# Radical supply and surface probabilities from a saturation curve

**Lecturer:** These data are made for the exercise and rounded as measurements are. A batch of 50 wafers of diameter 300 mm is coated on both faces with silicon nitride by alternating a silicon precursor with an N₂ plasma. The film area is $A_s$ = 7.07 m², the wall area $A_w$ = 3.0 m², the volume $V$ = 0.2 m³ and the gas temperature $T$ = 700 K. The growth per cycle divided by its saturated value, $\theta$, was read at three plasma times, with independent standard errors $\sigma$ = 0.005.

| Reading | Plasma time $t$ (s) | $\theta$ |
|---|---|---|
| 1 | 20 | 0.404 |
| check | 40 | 0.720 |
| 2 | 60 | 0.912 |

We want the number $G$ of radicals (N atoms) produced per second, and their probabilities of reaction and recombination.

**Student:** Why not fit $\theta=1-e^{-t/\tau}$ and be done?

**Lecturer:** Fix $\tau$ by reading 1, and that curve predicts 0.788 for reading 2, short by more than twenty times $\sigma$. The exponential follows from a constant radical flux. We hold the production rate constant and let the flux follow from a balance.

Take the gas as well mixed, with radical density $n$ and flux $\Gamma=n\bar v/4$ onto every surface. For Maxwellian atoms of mass $m$ = 14 amu, $\bar v=\sqrt{8k_BT/\pi m}$ = 1030 m/s. Each precursor dose leaves $N_0$ reactive sites per unit area; I assume the model value 3.0 × 10¹⁴ cm⁻². One radical converts one site, and growth is proportional to the number converted, so the unreacted fraction is $u=1-\theta$.

A radical striking the film reacts with probability $su$ and is lost by recombination with probability $\gamma_f$, the same on reacted and unreacted film. On the walls it is lost with probability $\gamma_w$. The model has no losses by pumping or in the gas. Then

$$V\frac{dn}{dt}=G-(a+bu)\Gamma,\qquad a=\gamma_wA_w+\gamma_fA_s,\qquad b=sA_s .$$

Take the density as quasi-steady, so that $\Gamma=G/(a+bu)$. The sites obey

$$N_0\frac{du}{dt}=-su\Gamma=-\frac{sGu}{a+bu}.$$

Separating variables and integrating from $u=1$ at $t=0$ gives

$$a\ln\frac1u+b(1-u)=\frac{sGt}{N_0}.\tag{1}$$

**Student:** Where has my exponential gone?

**Lecturer:** Write $L=\ln(1/u)$ and solve (1) for the time:

$$t=\tau_eL+\tau_l\theta,\qquad \tau_e=\frac{aN_0}{sG},\qquad \tau_l=\frac{N_0A_s}{G}.\tag{2}$$

If $a=0$, every radical converts a site, and $\theta=t/\tau_l$ until the sites run out: a linear titration. For $a>0$, reaction takes the share $bu/(a+bu)$ of the supply, which drops below one half at $u=a/b=\tau_e/\tau_l$, provided $a<b$. As $u\to0$, the curve approaches $u=e^{-(t-\tau_l)/\tau_e}$. Your exponential is the tail.

**Student:** But (2) is implicit in $\theta$. How do I invert it without a nonlinear fit?

**Lecturer:** It is linear in the two unknown times. Readings 1 and 2 give

$$\tau_e=\frac{\theta_1t_2-\theta_2t_1}{D},\qquad \tau_l=\frac{L_2t_1-L_1t_2}{D},\qquad D=\theta_1L_2-\theta_2L_1.\tag{3}$$

Since $L/\theta=1+\theta/2+\theta^2/3+\dots$ increases with $\theta$, $D$ is positive for $\theta_2>\theta_1$, and the solution is unique. Here $D$ = 0.510, $\tau_e$ = 11.8 s and $\tau_l$ = 34.4 s. Recombination overtakes reaction at $u$ = 0.342.

**Student:** Two parameters through two points can't miss.

**Lecturer:** That is why I held one reading back. Solving (2) at 40 s predicts $\theta$ = 0.723, which is within $\sigma$ of the check reading.

The plasma time $t$ is varied in the plot, which shows $\theta$ from (2) with $\tau_e$ = 11.8 s and $\tau_l$ = 34.4 s held fixed. The curve meets all three readings, while your exponential through reading 1 falls below both later ones. The linear titration with the same $\tau_l$ would use every radical; recombination delays the actual curve by $\tau_eL$ and takes more than half of the supply above $\theta$ = 0.658.

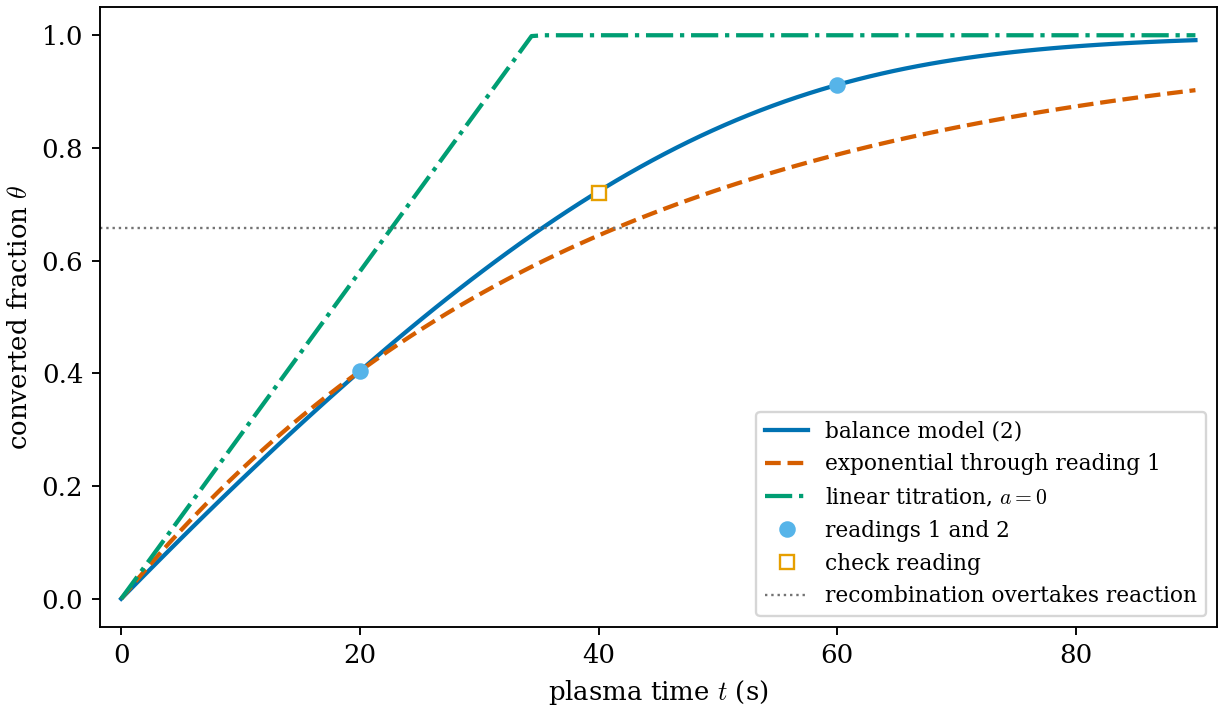

**Student:** Still, (3) is built from differences. Small reading errors could be magnified.

**Lecturer:** They are. Take the plasma times as free of error and vary (2) to first order:

$$L_i\,\delta\tau_e+\theta_i\,\delta\tau_l=-w_i\,\delta\theta_i,\qquad w_i=\frac{\tau_e}{1-\theta_i}+\tau_l .$$

This is the linear system we just solved, with $t_i$ replaced by $-w_i\,\delta\theta_i$. Hence

$$\delta\tau_e=\frac{\theta_2w_1\,\delta\theta_1-\theta_1w_2\,\delta\theta_2}{D},\qquad \delta\tau_l=\frac{L_1w_2\,\delta\theta_2-L_2w_1\,\delta\theta_1}{D}.\tag{4}$$

Squaring and averaging over independent errors gives

$$\sigma_e=\frac{\sigma}{D}\sqrt{\theta_2^2w_1^2+\theta_1^2w_2^2},\qquad \sigma_l=\frac{\sigma}{D}\sqrt{L_2^2w_1^2+L_1^2w_2^2},$$

and averaging the product gives the covariance

$$C=-\frac{\sigma^2}{D^2}\left(\theta_2L_2w_1^2+\theta_1L_1w_2^2\right).$$

We find $\sigma_e$ = 0.82 s and $\sigma_l$ = 1.5 s. The relative errors are $r_e=\sigma_e/\tau_e$ = 7.0% and $r_l=\sigma_l/\tau_l$ = 4.5%, and the correlation coefficient $C/(\sigma_e\sigma_l)$ is −0.94. The sum $\tau_e+\tau_l$, which is the reciprocal of the curve's initial slope, has variance $\sigma_e^2+\sigma_l^2+2C$ and is known to 1.8%. The data fix the sum better than its division into two parts.

**Student:** Then I'd move reading 2 deep into the tail, where $\tau_e$ controls the decay.

**Lecturer:** There $w_2$ grows as $1/u_2$, while $D$ grows as $\ln(1/u_2)$, so $\sigma_e$ diverges. It also diverges as $\theta_2\to\theta_1$, because $D$ vanishes. With reading 1 and the inferred times fixed, numerical minimisation puts the smallest $\sigma_e$ at $\theta_2$ = 0.93. At $\theta_2$ = 0.99 it would be 1.8 s, more than twice what we have.

**Student:** You also divided every reading by the same saturated growth. An error in that isn't independent from point to point.

**Lecturer:** Right, and it needs its own term. If that value is too high by a small fraction $\eta$, then $\delta\theta_i=-\eta\theta_i$, and (4) gives

$$\delta\tau_e=\eta\,\frac{\theta_1\theta_2(w_2-w_1)}{D},\qquad \delta\tau_l=\eta\,\frac{\theta_1L_2w_1-\theta_2L_1w_2}{D}.$$

The relative shift is 7.0 times $\eta$ for $\tau_e$ and −1.5 times $\eta$ for $\tau_l$. The errors I quote below take $\eta=0$.

**Student:** You promised $G$, $s$, $\gamma_w$ and $\gamma_f$, and you have two times. Would more points on the curve supply the rest?

**Lecturer:** No. Multiply $s$, $\gamma_w$ and $\gamma_f$ by a common factor: both times in (2) stay the same, and so does the whole curve. It determines $G=N_0A_s/\tau_l$ and the ratio $a/s$. The flux, however, is divided by that factor, so a density reading removes the ambiguity.

Here are two, also made for the exercise. With the batch saturated, $n_1$ = 1.0 × 10¹² cm⁻³. With the wafers removed, and $G$, $T$ and $\gamma_w$ unchanged, $n_0$ = 1.9 × 10¹² cm⁻³. Each has an independent relative standard error $\epsilon$ = 5%. The balances read $G=a\,n_1\bar v/4$ and $G=\gamma_wA_w\,n_0\bar v/4$. Combining them with (2),

$$s=\frac{4}{\bar v}\,\frac{N_0}{n_1\tau_e},\qquad \gamma_w=\frac{4}{\bar v}\,\frac{N_0A_s}{n_0A_w\tau_l},\qquad \gamma_f=\frac{4}{\bar v}\,\frac{N_0}{\tau_l}\left(\frac1{n_1}-\frac1{n_0}\right).\tag{5}$$

Each parameter contains just one of the two times, so $C$ drops out of its variance. Logarithmic differentiation gives the relative errors, with $N_0$, $T$ and the areas held fixed. For the difference in (5),

$$\frac{\delta\gamma_f}{\gamma_f}=-\frac{\delta\tau_l}{\tau_l}+\frac{n_1\,\delta n_0/n_0-n_0\,\delta n_1/n_1}{n_0-n_1}.$$

| Parameter | Inferred value | Relative standard error | In percent |
|---|---|---|---|
| $G$ | 6.2 × 10¹⁷ s⁻¹ | $r_l$ | 4.5 |
| $s$ | 9.9 × 10⁻⁴ | $\sqrt{r_e^2+\epsilon^2}$ | 8.6 |
| $\gamma_w$ | 4.2 × 10⁻⁴ | $\sqrt{r_l^2+\epsilon^2}$ | 6.7 |
| $\gamma_f$ | 1.6 × 10⁻⁴ | $\sqrt{r_l^2+\epsilon^2(n_0^2+n_1^2)/(n_0-n_1)^2}$ | 13 |

The film's recombination probability has the largest relative error, because it comes from subtracting the wall loss from the total.

**Student:** You dropped $V\,dn/dt$ at the start. Do these values allow that?

**Lecturer:** At fixed $u$, the density relaxes in a time $V/[(a+bu)\bar v/4]$, which is at most $Vn_1/G$ = 0.32 s. The sites change on the time scale $u/|du/dt|=\tau_e+\tau_lu$, which is at least $\tau_e$ and so more than thirty times longer. The inferred values are consistent with the quasi-steady premise.

**Student:** And if the assumed $N_0$ is wrong?

**Lecturer:** Then $G$, $s$, $\gamma_w$ and $\gamma_f$ are all wrong by the same factor, since each is proportional to $N_0$. They are the model's values for that site density. The two times do not depend on it, and neither do the ratios $\gamma_w/s$ = 0.42 and $\gamma_f/s$ = 0.16.